# Choosing the length of a lossy modulator

A silicon Mach–Zehnder modulator near 1550 nm has one arm driven from 0 to 1 V by a depletion phase shifter. Its amplitude is the difference between the two output power levels at quadrature bias. The curves come from a model with a lumped electrode and uniform doping on each side of the junction. $N_a$ and $N_d$ are the acceptor and donor densities, and $V_\pi L$ is the voltage–length product for a phase shift of $\pi$. In (a) and (b), $N_d$ is fixed at $3.8\times10^{17}$ cm⁻³.

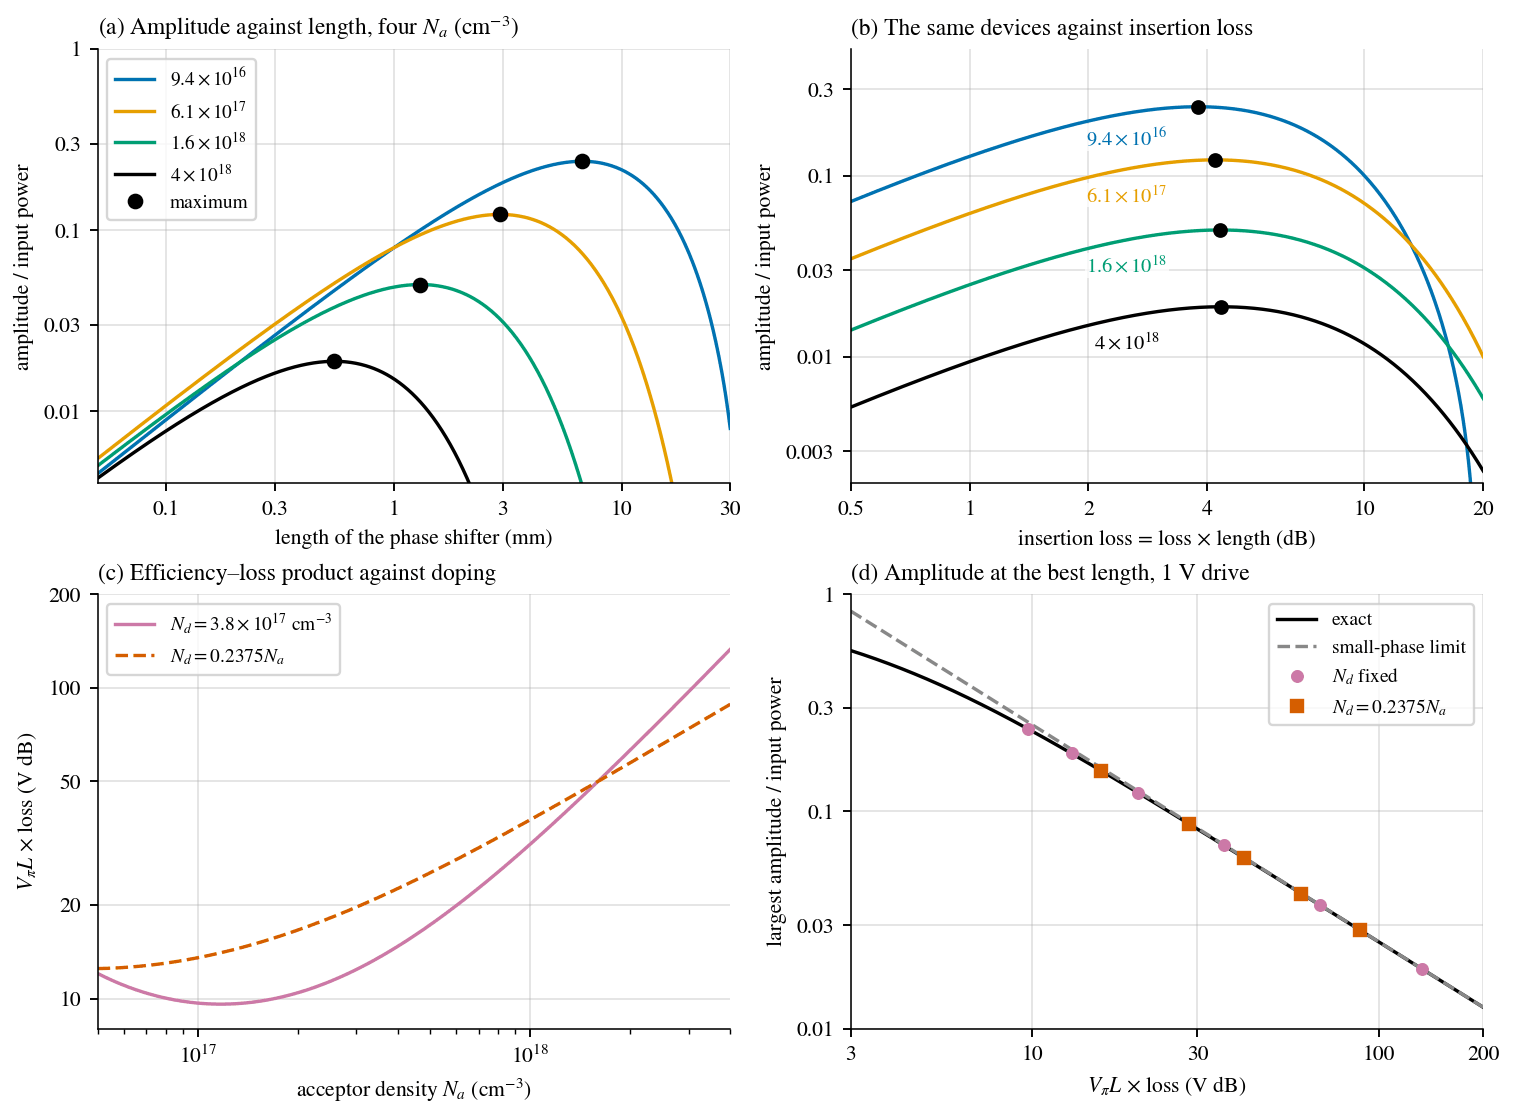

**1. The best lengths in (a) differ more than tenfold. What do these devices share in (b)?**

Their maxima fall at nearly the same insertion loss. For small phases the amplitude follows $L e^{-\alpha L}$, where $L$ is the length and $\alpha$ the power attenuation coefficient. The maximum is at $\alpha L=1$, or $10/\ln 10=4.34$ dB. Doping sets how much length this loss budget buys.

**2. Why does the blue maximum sit to the left of the others in (b)?**

Read its height, about 0.24, and its loss, about 3.8 dB. The transmission is $10^{-0.38}=0.42$, so the sine of half the phase difference is $0.24/0.42\approx0.57$, and the half-phase is about 0.61 rad. The sine already lags its argument, so extra length earns less signal for the same added loss. The optimum therefore comes earlier. The same saturation pulls the solid curve below the dashed one at the left of (d).

**3. At the right edge of (c), which doping recipe gives the larger amplitude at its best length, and by what factor?**

The recipe with the lower curve wins. With $p=V_\pi L\times\text{loss}$ in V dB, the small-phase maximum at 1 V is

$$A_{\max}\approx\frac{10\pi}{2e\ln 10}\,\frac{1}{p}\approx\frac{2.5}{p}.$$

The amplitude ratio is thus the inverse ratio of the two curve heights, about 1.5. The lowest square and the lowest circle in (d) confirm it.

**4. Two new phase shifters are offered for a 1 V drive. X has $V_\pi L=0.8$ V cm and 50 dB/cm; Y has 2.0 V cm and 10 dB/cm. Which would you choose, with free length and with only 0.5 mm available?**

With free length, $p$ is 40 for X and 20 for Y, so Y gives about twice the amplitude. The 4.34 dB rule sets the lengths at 0.87 mm for X and 4.3 mm for Y. At several millimetres, electrode loss and velocity mismatch, absent from this model, can limit Y's speed.

At 0.5 mm, X gains a factor $2.0/0.8=2.5$ in phase. Its loss is 2.5 dB against 0.5 dB, which costs a factor $10^{-0.2}=0.63$. X now wins by about 1.6. The blue and orange curves in (a) make the same exchange: find their crossing, and you have the length below which efficiency outweighs loss for that pair.

Time and hardware: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
